# Electron in blackbody radiation: white noise versus the quantum Langevin equation

**The attempt in Section 2 is wrong.** It drives a bound electron with the white noise $2\zeta kT\,\delta(t)$, where $\zeta$ is the friction coefficient, although the damping rate $\gamma$ obeys $\hbar\gamma>kT$.

## 1. Setting and conventions

Take one Cartesian coordinate $x$ of a nonrelativistic electron with charge $-e$ and observed mass $M$. It is bound in the potential $Kx^2/2$, with $K=M\omega_0^2$, and coupled in the dipole approximation to radiation at temperature $T$. Wanted: the variance $\langle x^2\rangle$ in the stationary state, where $\langle x\rangle=0$.

Units are SI, $k$ is Boltzmann's constant, and Fourier components vary as $e^{-i\omega t}$. The symmetrised correlation $C$ of the random force $F$ and its spectrum $S$ are defined by

$$C(t)=\tfrac12\langle\{F(t),F(0)\}\rangle=\frac1\pi\int_0^\infty S(\omega)\cos\omega t\,d\omega ,$$

with $\{A,B\}=AB+BA$. A linear response $x(\omega)=\chi(\omega)F(\omega)$ then gives

$$\langle x^2\rangle=\frac1\pi\int_0^\infty|\chi(\omega)|^2S(\omega)\,d\omega .\tag{1}$$

By Larmor's formula, a velocity $v_0\cos\omega t$ radiates the mean power $\tfrac12M\tau\omega^2v_0^2$. The friction coefficient at frequency $\omega$ is therefore $M\tau\omega^2$, and at resonance it is

$$\zeta=M\gamma,\qquad \gamma=\tau\omega_0^2,\qquad \tau=\frac{e^2}{6\pi\varepsilon_0Mc^3}.$$

The binding frequency is an assumed parameter, $\omega_0$ = 2 × 10¹⁶ s⁻¹, so the numerical results belong to this model oscillator. With $\tau$ = 6.27 × 10⁻²⁴ s, the damping rate is $\gamma$ = 2.51 × 10⁹ s⁻¹. At $T$ = 0.001 K the ratio $\hbar\gamma/kT$ is 19.1.

## 2. The attempt (wrong)

**Step 1.** Fix the friction at its resonance value, which makes it ohmic (independent of frequency):

$$M\ddot x+\zeta\dot x+Kx=F(t),\qquad \chi_{\rm ohm}(\omega)=\frac{1}{M(\omega_0^2-\omega^2-i\gamma\omega)}.\tag{A1}$$

**Step 2.** Argue that friction without memory implies noise without memory, and write

$$C(t)=2\zeta kT\,\delta(t),\qquad S(\omega)=2\zeta kT .\tag{A2}$$

**Step 3.** Insert both into (1) and use

$$\int_0^\infty\frac{d\omega}{(\omega_0^2-\omega^2)^2+\gamma^2\omega^2}=\frac{\pi}{2\gamma\omega_0^2}.$$

The outcome is

$$\langle x^2\rangle_{\rm white}=\frac{kT}{K}\qquad\text{(wrong)}.\tag{A3}$$

This is an rms displacement of 6.16 × 10⁻¹⁵ m, and it tends to zero as $T\to0$.

## 3. The symptom: the uncertainty relation fails

For $\gamma<2\omega_0$, the displacement that follows a unit impulse in (A1) is

$$G(t)=\frac{e^{-\gamma t/2}\sin\omega_1t}{M\omega_1},\qquad \omega_1=\sqrt{\omega_0^2-\gamma^2/4}.$$

Kubo's formula for linear response about a stationary state gives $\langle[x(t),x(0)]\rangle=-i\hbar G(t)$ for $t>0$. Positions at different times thus do not commute. Stationarity gives $x(t)$ and $x(0)$ the same variance, so Robertson's uncertainty relation reads

$$\langle x^2\rangle\ge\tfrac12\left|\langle[x(t),x(0)]\rangle\right|\quad\text{for every }t.\tag{2}$$

At the quarter period $t=\pi/2\omega_1$ this sets a floor that is independent of temperature:

$$\langle x^2\rangle\ge B=\frac{\hbar}{2M\omega_1}\,e^{-\pi\gamma/4\omega_1}.$$

Here $B$ = 2.89 × 10⁻²¹ m², whereas (A3) gives 3.79 × 10⁻²⁹ m², a fraction 1.31 × 10⁻⁸ of the floor. No quantum state has both the response (A1) and the variance (A3).

The failure extends beyond these numbers. If $kT<\hbar\gamma$, then

$$\frac{\langle x^2\rangle_{\rm white}}{B}=\frac{2kT\omega_1}{\hbar\omega_0^2}\,e^{\pi\gamma/4\omega_1}<\frac{2\gamma}{\omega_0}\,e^{\pi\gamma/4\omega_1}.$$

The right side grows with $\gamma$ and equals 0.61 at $\gamma=\omega_0/4$. Hence (A3) violates (2) whenever $kT<\hbar\gamma\le\hbar\omega_0/4$.

## 4. The faulty line

The fault is (A2). It gives each bath mode the equipartition energy $kT$. A quantum oscillator in equilibrium has the mean energy

$$\frac{\hbar\omega}{2}\coth\frac{\hbar\omega}{2kT}=kT\,y\coth y,\qquad y=\frac{\hbar\omega}{2kT}.$$

From $\tanh y\le y$ and $\coth y=1+2/(e^{2y}-1)$ it follows that, for $y>0$,

$$\max(1,y)\le y\coth y\le1+y .\tag{3}$$

Replacing $y\coth y$ by 1 therefore requires $\hbar\omega\ll kT$ at the frequencies that dominate (1). In the present setting the omitted factor is 9.57 at $\omega=\gamma$, and 7.64 × 10⁷ at the resonance $\omega=\omega_0$.

## 5. The mended derivation

### Equation of motion

Represent the field by independent oscillators coupled linearly to a particle of bare mass $m$:

$$H=\frac{p^2}{2m}+\frac{Kx^2}{2}+\sum_j\left[\frac{p_j^2}{2m_j}+\frac{m_j\omega_j^2}{2}(q_j-x)^2\right].$$

The Heisenberg equations are

$$m\ddot x+Kx=\sum_jm_j\omega_j^2(q_j-x),\qquad \ddot q_j+\omega_j^2q_j=\omega_j^2x .$$

The retarded solution of the second, after an integration by parts, is

$$q_j(t)=q_j^{\rm free}(t)+x(t)-\int_{-\infty}^t\cos\omega_j(t-t')\,\dot x(t')\,dt' .$$

Substitution into the first gives the Ford–Kac–Mazur quantum Langevin equation, here with memory:

$$m\ddot x+\int_{-\infty}^t\mu(t-t')\,\dot x(t')\,dt'+Kx=F(t),\tag{4}$$

$$\mu(t)=\sum_jm_j\omega_j^2\cos\omega_jt,\qquad F(t)=\sum_jm_j\omega_j^2\,q_j^{\rm free}(t).$$

Define $\tilde\mu(\omega)=\int_0^\infty\mu(t)e^{i\omega t}dt$, with real $\omega$ approached from the upper half-plane. For $\omega>0$,

$$\operatorname{Re}\tilde\mu(\omega)=\frac\pi2\sum_jm_j\omega_j^2\,\delta(\omega-\omega_j).\tag{5}$$

The frequencies $\omega_j$ are taken to form a continuum, so that (5) is a smooth function.

### Noise correlation and commutator

The free motion of mode $j$ is

$$q_j^{\rm free}(t)=\sqrt{\frac{\hbar}{2m_j\omega_j}}\left(a_je^{-i\omega_jt}+a_j^\dagger e^{i\omega_jt}\right),\qquad[a_j,a_l^\dagger]=\delta_{jl}.$$

Let the free modes be in thermal equilibrium, with $\langle a_j^\dagger a_l\rangle=\delta_{jl}\,n(\omega_j)$ and $n(\omega)=1/(e^{\hbar\omega/kT}-1)$. Then

$$\langle F(t)F(0)\rangle=\sum_j\frac{\hbar m_j\omega_j^3}{2}\left\{[n(\omega_j)+1]\,e^{-i\omega_jt}+n(\omega_j)\,e^{i\omega_jt}\right\}.$$

By (5), the weighted sum $\sum_j\tfrac12\hbar m_j\omega_j^3(\cdots)$ becomes $\pi^{-1}\int_0^\infty d\omega\,\operatorname{Re}\tilde\mu\;\hbar\omega\,(\cdots)$. Symmetrising turns the braces into $(2n+1)\cos\omega t$, where $2n+1=\coth(\hbar\omega/2kT)$. In the commutator the mode operators drop out and leave $-2i\sin\omega t$. Hence

$$\boxed{\tfrac12\langle\{F(t),F(0)\}\rangle=\frac1\pi\int_0^\infty\operatorname{Re}\tilde\mu(\omega)\,\hbar\omega\coth\frac{\hbar\omega}{2kT}\,\cos\omega t\,d\omega}\tag{6}$$

$$\boxed{[F(t),F(0)]=\frac{2}{i\pi}\int_0^\infty\operatorname{Re}\tilde\mu(\omega)\,\hbar\omega\,\sin\omega t\,d\omega}\tag{7}$$

Integrals that do not converge are read as distributions, with a factor $e^{-\eta\omega}$ and $\eta\to0^+$. The commutator (7) is a multiple of the identity and does not depend on $T$. The spectrum in (6) is $S=2kT\operatorname{Re}\tilde\mu\;y\coth y$, which contains the factor omitted in (A2).

### Ohmic friction has coloured noise

Put $\tilde\mu=\zeta$ and $\theta=\pi kT/\hbar$, and split the hyperbolic cotangent into $1+2n$. For $t\ne0$ the two parts of (6) involve

$$\int_0^\infty\omega e^{-\eta\omega}\cos\omega t\,d\omega=\frac{\eta^2-t^2}{(\eta^2+t^2)^2}\to-\frac1{t^2},$$

$$\int_0^\infty2n(\omega)\,\omega\cos\omega t\,d\omega=\frac1{t^2}-\frac{\theta^2}{\sinh^2\theta t}.$$

Their sum, multiplied by $\zeta\hbar/\pi$, is

$$C(t)=-\frac{\zeta kT\,\theta}{\sinh^2\theta t}=\zeta kT\,\frac{d}{dt}\coth\frac{\pi kTt}{\hbar}.\tag{8}$$

The last form includes $t=0$ when read as the distributional derivative of the principal value. Three consequences follow.

- As $\hbar\to0$, $\coth\theta t\to\operatorname{sgn}t$, and (8) reduces to $2\zeta kT\,\delta(t)$. This is the limit in which (A2) holds.
- At $T=0$ the noise persists, with the tail $C(t)=-\zeta\hbar/\pi t^2$.
- At $T>0$ the tail decays as $e^{-|t|/t_T}$ for $|t|\gg t_T$, where $t_T=\hbar/2\pi kT$.

The noise memory in units of the damping time is $\gamma t_T=\hbar\gamma/2\pi kT$. Here $t_T$ = 1.22 × 10⁻⁹ s and $\gamma t_T$ = 3.05. The noise memory outlasts the damping time although the friction has no memory, which refutes the argument of Step 2.

### The radiation bath

Now drop Step 1 as well. Take the Larmor friction with a form factor of assumed shape and assumed cutoff $\Omega$ = 2 × 10¹⁸ s⁻¹:

$$\operatorname{Re}\tilde\mu(\omega)=M\tau\omega^2\frac{\Omega^2}{\omega^2+\Omega^2},\qquad\tilde\mu(\omega)=\frac{M\tau\Omega^2\,\omega}{\omega+i\Omega}.\tag{9}$$

The second form follows from the first because (5) and the definition of $\tilde\mu$ give, for $s>0$,

$$\tilde\mu(is)=\frac2\pi\int_0^\infty\frac{s\operatorname{Re}\tilde\mu(\omega)}{s^2+\omega^2}\,d\omega=\frac{M\tau\Omega^2s}{s+\Omega}.$$

For $\omega\ll\Omega$, $\tilde\mu\to-i\omega M\tau\Omega$, which acts as an added mass. The observed mass is thus $M=m+M\tau\Omega$. We require $m>0$, that is $\Omega\tau<1$; here $\Omega\tau$ = 1.25 × 10⁻⁵.

For $\Omega\to\infty$, the weight of $\cos\omega t$ in (6) is $e^2u(\omega)/3\varepsilon_0$, where

$$u(\omega)=\frac{\hbar\omega^3}{2\pi^2c^3}\coth\frac{\hbar\omega}{2kT}$$

is Planck's spectral energy density with the zero-point part included. This is the correlation of $F=-eE_x$ in isotropic radiation, whose energy density is $3\varepsilon_0\langle E_x^2\rangle$. In the same limit the factor $\omega^2$ acts as $-d^2/dt^2$ on the ohmic result, so the tail at $T=0$ is $+6M\tau\hbar/\pi t^4$. The $-1/t^2$ tail belongs to ohmic friction.

### Position variance

Equation (4) has the response $\chi=1/(K-m\omega^2-i\omega\tilde\mu)$, so that $\operatorname{Im}\chi=\omega\operatorname{Re}\tilde\mu\,|\chi|^2\ge0$ for $\omega>0$. With (9), at $\omega=is$,

$$\chi(is)=\frac{s+\Omega}{ms^3+M\Omega s^2+Ks+K\Omega}=\frac{1}{K+Ms^2\left(1-\dfrac{\Omega\tau\,s}{s+\Omega}\right)}.\tag{10}$$

For $0<m<M$ the cubic satisfies the Routh–Hurwitz criterion. Transients therefore decay, and $\chi$ is analytic in the upper half-plane. Multiplying each frequency component of (6) and (7) by $|\chi|^2$ gives

$$\langle x^2\rangle=\frac\hbar\pi\int_0^\infty\operatorname{Im}\chi\,\coth\frac{\hbar\omega}{2kT}\,d\omega,\qquad[x(t),x(0)]=\frac{2\hbar}{i\pi}\int_0^\infty\operatorname{Im}\chi\,\sin\omega t\,d\omega .\tag{11}$$

Since $|\sin\omega t|\le1\le\coth(\hbar\omega/2kT)$, these satisfy (2) at every $t$ and $T$. The symptom is gone.

To evaluate (11), use the Kramers–Kronig relation for a response that is analytic in the upper half-plane and vanishes at infinity:

$$\chi(is)=\frac2\pi\int_0^\infty\frac{\omega\operatorname{Im}\chi(\omega)}{\omega^2+s^2}\,d\omega .$$

- For $s\to\infty$ it gives $(2/\pi)\int_0^\infty\omega\operatorname{Im}\chi\,d\omega=1/m$. The time derivative of the commutator in (11) at $t=0$ then yields $[x,m\dot x]=i\hbar$, so (7) preserves the canonical commutator.
- At $s=0$ it gives $(2/\pi)\int_0^\infty\operatorname{Im}\chi\,d\omega/\omega=1/K$. The replacement $\coth y\to1/y$ in (11) therefore returns $kT/K$.
- Integration over $s$ gives $\int_0^\infty\chi(is)\,ds=\int_0^\infty\operatorname{Im}\chi\,d\omega$.

By the last identity the variance at $T=0$ is

$$X_0=\frac\hbar\pi\int_0^\infty\chi(is)\,ds\equiv\frac{\hbar}{2M\omega_0}(1+\Delta).\tag{12}$$

The uncoupled response $1/(K+Ms^2)$ would give $\Delta=0$. Expression (10) exceeds it for $s>0$, so $\Delta>0$ for the radiation bath. Inserting (3) into (11) gives the mended result:

$$\boxed{\max\left(X_0,\frac{kT}{K}\right)\le\langle x^2\rangle\le X_0+\frac{kT}{K}}\tag{13}$$

Its premises are harmonic binding, nonrelativistic motion, dipole coupling to a thermal bath, and the friction (9) with $\Omega\tau<1$.

## 6. Size of the error

Numerical integration of (12) with (10) gives $\Delta$ = 3.29 × 10⁻⁷ and $X_0$ = 2.89 × 10⁻²¹ m². At $T$ = 0.001 K the two bounds in (13) differ by a fraction 1.31 × 10⁻⁸ of $X_0$. The rms displacement is thus 5.38 × 10⁻¹¹ m, against 6.16 × 10⁻¹⁵ m from the attempt. **White noise makes the variance too small by a factor of 7.64 × 10⁷, and the rms displacement by a factor of 8740.**

The two premises of the attempt can be changed separately.

- Keep the classical mode energy $kT$ but use the radiation friction (9). By the $s=0$ identity the variance is still $kT/K$, so the whole error remains.
- Keep the ohmic friction (A1) but use the noise (8). Then (12) and (13) hold with $\chi_{\rm ohm}(is)=1/[M(s^2+\gamma s+\omega_0^2)]$, and

$$X_0^{\rm ohm}=\frac{\hbar}{\pi M\omega_1}\arccos\frac{\gamma}{2\omega_0}.$$

This lies below the radiation value by a fraction 3.7 × 10⁻⁷. The large factor therefore comes from (A2).

For other temperatures define $Y=KX_0/kT=(1+\Delta)\,\hbar\omega_0/2kT$. By (13), the error factor $\rho=\langle x^2\rangle/\langle x^2\rangle_{\rm white}$ lies between $\max(1,Y)$ and $1+Y$.

| $T$ (K) | $\hbar\gamma/kT$ | lower bound on $\rho$ | upper bound on $\rho$ |
|---|---|---|---|
| 0.001 | 19.1 | 7.64 × 10⁷ | 7.64 × 10⁷ |
| 300 | 6.38 × 10⁻⁵ | 254.6 | 255.6 |
| 10⁶ | 1.91 × 10⁻⁸ | 1 | 1.08 |

Whenever $\hbar\gamma>kT$, the error factor obeys $\rho\ge Y>\omega_0/2\gamma$, which is 3.99 × 10⁶ for this oscillator. The second row shows that $\hbar\gamma\ll kT$ does not suffice to justify (A2), because the oscillator samples the noise at $\omega_0$. The white-noise variance has $\rho-1\le Y$, and so becomes correct when $kT\gg\hbar\omega_0$.

The variance $\langle x^2\rangle$ is plotted against temperature for $\omega_0$ = 2 × 10¹⁶ s⁻¹ and $\Omega$ = 2 × 10¹⁸ s⁻¹, as the two bounds (13) and the white-noise result (A3). On cooling, both bounds level off at $X_0$ = 2.89 × 10⁻²¹ m², while the white-noise line keeps falling in proportion to $T$. Nothing changes at $kT=\hbar\gamma$, or $T$ = 0.0191 K; the line reaches the lower bound only near $kT=\hbar\omega_0/2$, or $T$ = 7.64 × 10⁴ K.

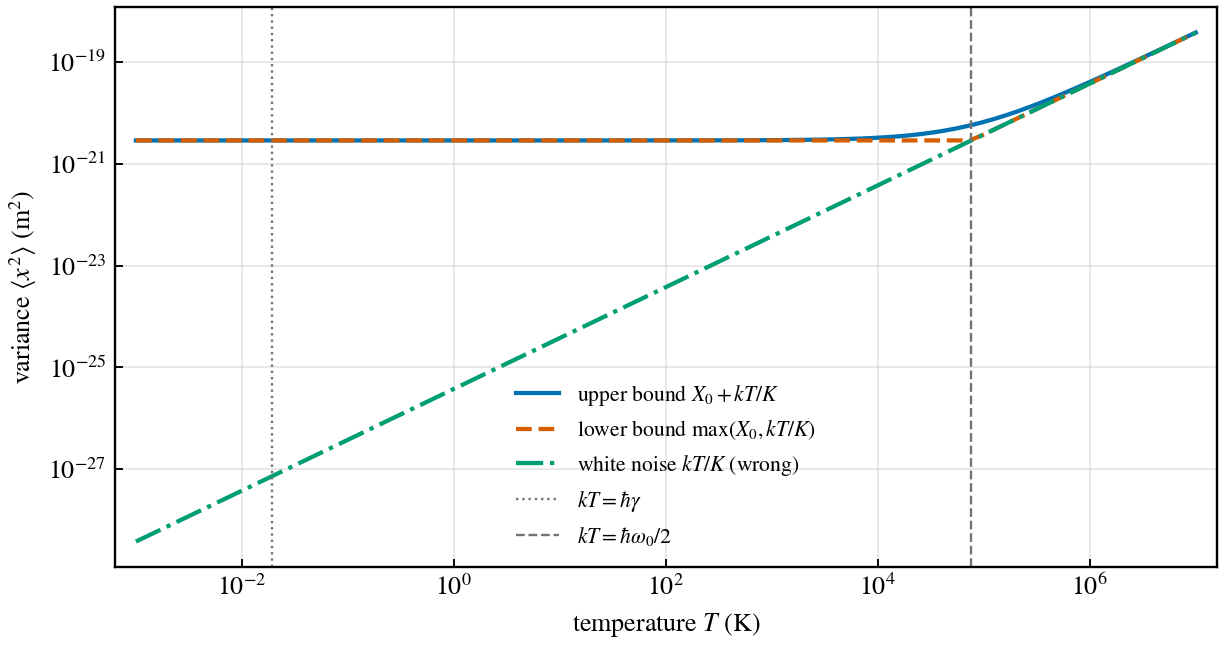

